# When an intercept becomes a delay

In atomic layer deposition, a film may start slowly because the surface must first become active. Consider a model with many identical sites. In each cycle, an inactive site becomes active with probability $p$; from the next cycle on, it adds $g=0.10$ nm per cycle. Activation itself deposits nothing, and active regions do not spread sideways. A site waits $1/p$ cycles on average, so the late growth line crosses zero thickness at the delay $D=1/p$. A real experiment ends after finitely many cycles. What does its intercept measure?

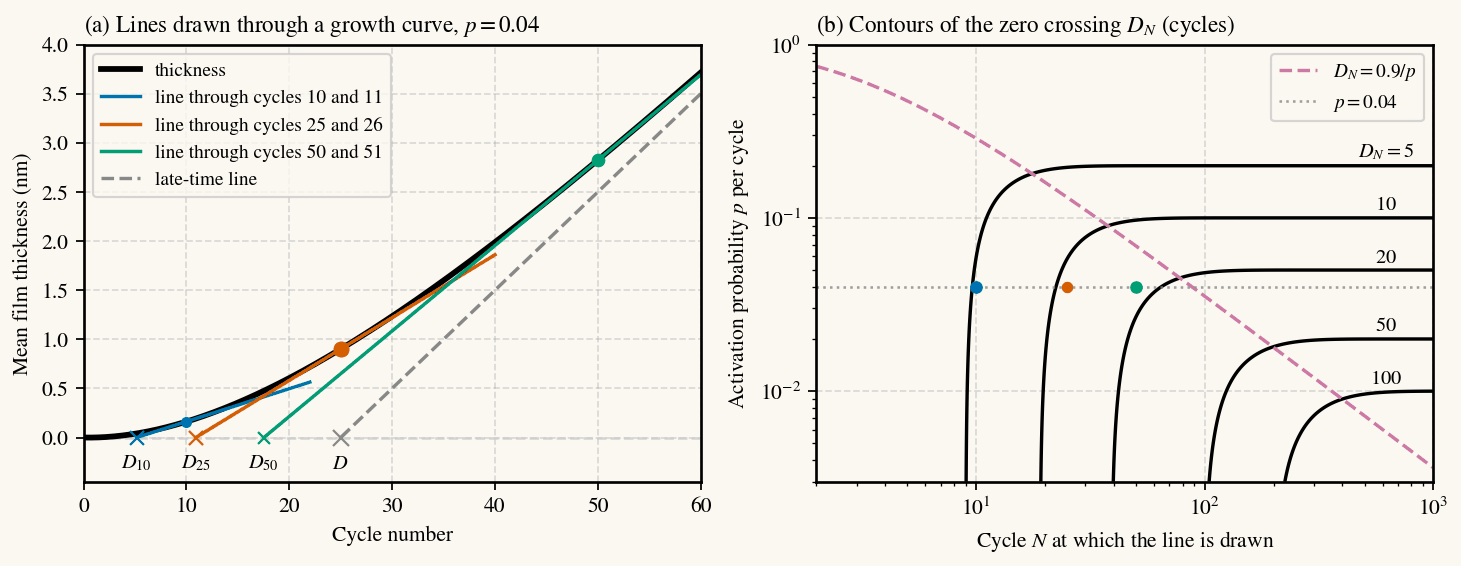

Begin with the black curve in panel (a). Its slope at any cycle is $g$ times the active fraction of the surface, so it steepens as sites activate. The dashed grey line has the final slope $g$, and its cross marks $D$.

Now add the coloured lines. Each passes through two successive points, at cycles $N$ and $N+1$, and meets zero at an apparent delay $D_N$. The blue cross lies about halfway between the origin and the blue dot. This is a property of parabolas: early on, the active area grows in proportion to $N$ and the thickness roughly as $N^2$, and a tangent to such a curve cuts the axis at half its distance from the origin. The probability $p$ sets the height of the parabola, but not this crossing.

The green line shows how slowly this early behaviour fades. It rises by about 3.7 nm over 42.5 cycles, a slope of 0.087 nm per cycle, or 87% of $g$. Yet its intercept, near 17.5, is only 70% of $D$. A modest error in slope grows when the line is carried back over many cycles.

Panel (b) extends the question to every $p$. Each black contour joins the experiments that yield the same intercept. Follow the one labelled 5 downwards from beside the blue dot: $p$ falls by more than a factor of ten, while $N$ hardly changes. On such a steep stretch, the intercept reports how long the experiment ran. Follow the same contour to the right and it becomes flat, at $p=1/5$. There $N$ no longer matters, and the intercept reports the surface.

The pink curve marks where $D_N$ has reached 90% of $1/p$. Over its straight lower part, a tenfold smaller $p$ requires a tenfold larger $N$, so the required run is a fixed multiple of the delay. To find that multiple, read the cycle at which the pink curve meets the dotted line, and divide by 25.

An intercept thus becomes a delay only when it stops moving as $N$ increases. Between the orange and green dots, $N$ doubles and the intercept grows by a factor of about 1.6: less than the doubling expected of a parabola, but still far from constant.